# Why the deepest trap matters in a small transistor

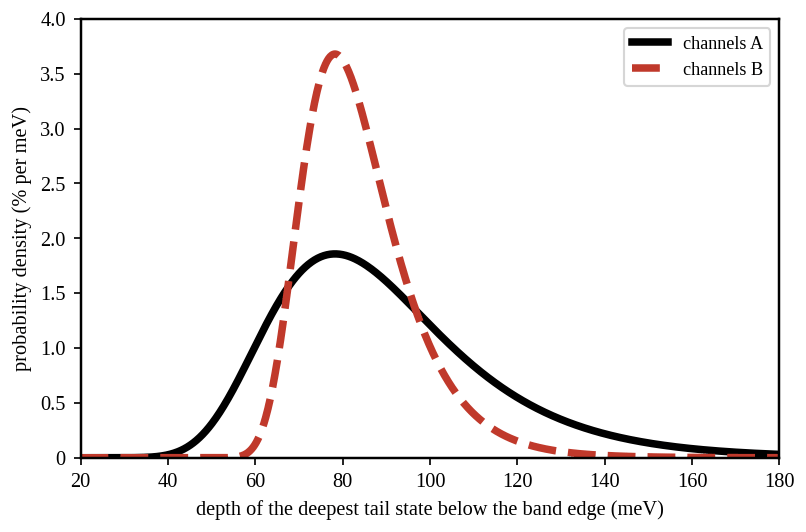

Many display screens are switched by transistors made of amorphous indium gallium zinc oxide. Its atoms are disordered, and the disorder creates traps: localized electron states just below the conduction band, where electrons would otherwise move freely. Shallow traps are common and deep ones rare. Their number falls by a factor $e$ for every step $W$ in depth.

In a very small channel, one deep trap can matter. The time an electron needs to escape by heat grows as $e^{x/kT}$, where $x$ is the trap's depth and $kT$ the thermal energy. At room temperature $kT$ is about 26 meV, so a trap 40 meV deeper holds its electron nearly five times longer, other things being equal. At 77 K the factor is about 400.

The figure shows how the depth of the deepest trap varies among channels made to the same recipe. It is calculated for independent trap depths and a single electron in an otherwise empty channel. Recipe A has $W=20$ meV, a rough value for this oxide, in a channel 50 nm × 50 nm × 10 nm. Recipe B is an invented comparison with $W=10$ meV.

## How many channels miss the limit?

Suppose a circuit tolerates traps down to 120 meV. What share of channels has a deeper one? The figure doesn't plot this share, but it contains it as an area: the part under each curve to the right of 120 meV.

There is a quick way to get that area. Far to the right, each curve falls almost exponentially, by a factor $e$ per step $W$. The area under such a tail is its starting height times $W$. For the black curve, the height at 120 meV is about 0.55% per meV, so

$$0.55\ \%/\text{meV}\times 20\ \text{meV}=11\ \%.$$

The full formula gives 11.7%, so the shortcut is good enough for planning. Now read the red dashed curve at the same depth and multiply by 10 meV. Your answer should be between 1% and 2%. In a batch of a thousand channels, that separates more than a hundred rejects from a couple of dozen at most.

These are rejects due to the disorder traps alone. Suppose there were also other defects, spread evenly down to 1 eV, with an average of just one for every four channels. About 20% of channels would then have a defect beyond the limit, whichever recipe was used. A manufacturer has to control both kinds.

## Which recipe has more traps?

The peaks answer this. A curve peaks at the depth beyond which a channel has, on average, exactly one trap. If the channel holds $N$ traps, this means $Ne^{-x/W}=1$, or

$$N=e^{x/W}.$$

Read the depth of the black peak, divide it by 20 meV and take the exponential: you get about 50 traps. The red peak stands at the same depth, but now you divide by 10 meV. The exponent doubles, so the number of traps is squared, to roughly 2500.

The recipe with about fifty times as many traps therefore has far fewer rejects. Its traps are crowded near the band edge, and few reach far down.

## What should be improved?

An engineer could try to bring A down to B's reject rate just by removing traps, leaving $W$ at 20 meV. The chance that a given trap lies beyond 120 meV is $e^{-120/20}=e^{-6}\approx0.0025$. With 6 traps in a channel, the chance of a reject is about $6\times0.0025=0.015$, or 1.5%. So roughly seven out of every eight traps would have to go.

Recipe B reaches the same rate with thousands of traps still in place, because its $W$ is half as large. For rare, deep traps, how quickly their number falls with depth can matter more than how many traps there are in total.